A $G_0W_0$ calculation put into the Galitskii–Migdal formula yields $U_c(1)$, the correlation part of the interaction energy at full coupling. The RPA correlation energy is instead the integral $E_c=\int_0^1U_c(\lambda)\,d\lambda$ over the coupling strength $\lambda$. For a model with a single occupied–virtual pair, of level spacing $\Delta$ and Coulomb integral $K$, the figure tests three substitutes for this integral.

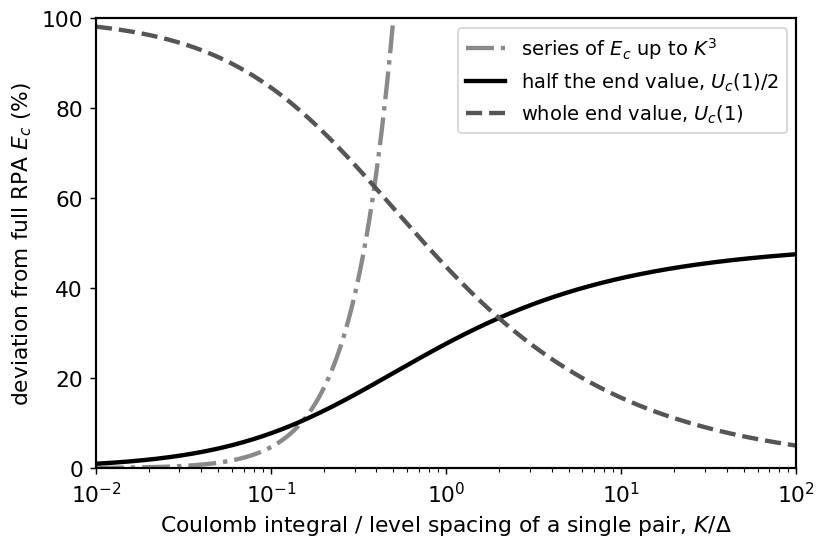

**Exercise**

1. Which substitute would you use in each range of $K/\Delta$?
2. Suppose you always make the best choice. Where is your error largest, and what multiple of $U_c(1)$ would give $E_c$ exactly at that point?

**Solution**

**1.** Follow the lowest curve from left to right. It changes at $K/\Delta\approx0.15$ and again at $K/\Delta\approx2$: first the series is best, then $U_c(1)/2$, then $U_c(1)$.

Expanding in $k=K/\Delta$ explains the first change:

$$\frac{E_c}{\Delta}=-k^2+2k^3-\dots,\qquad \frac{U_c(1)}{2\Delta}=-k^2+3k^3-\dots$$

Halving the end value gets only the leading term right, while the series also has the cubic one. But the series converges only for $k<1/4$, so its advantage is confined to weak coupling. At strong coupling the integrand approaches its limit early in the $\lambda$ integration, and its average approaches the end value.

**2.** The lowest curve peaks at the second change, where the solid and dashed lines meet at about 33%. The plot shows only the size of each error, so the signs must come from the integrand. Its magnitude rises from zero and is concave in $\lambda$, hence

$$\tfrac12|U_c(1)|\le|E_c|\le|U_c(1)|.$$

The half value is therefore too small in magnitude and the whole value too large. With $r=U_c(1)/E_c$, equal errors require

$$1-\frac r2=r-1\quad\Rightarrow\quad r=\frac43.$$

The common error is exactly $1/3$, as read, and **$E_c=\tfrac34U_c(1)$** at that point. The bounds hold for any number of pairs within the RPA, so the switch at $r=4/3$ does too; its position at $K/\Delta\approx2$ belongs to the single pair.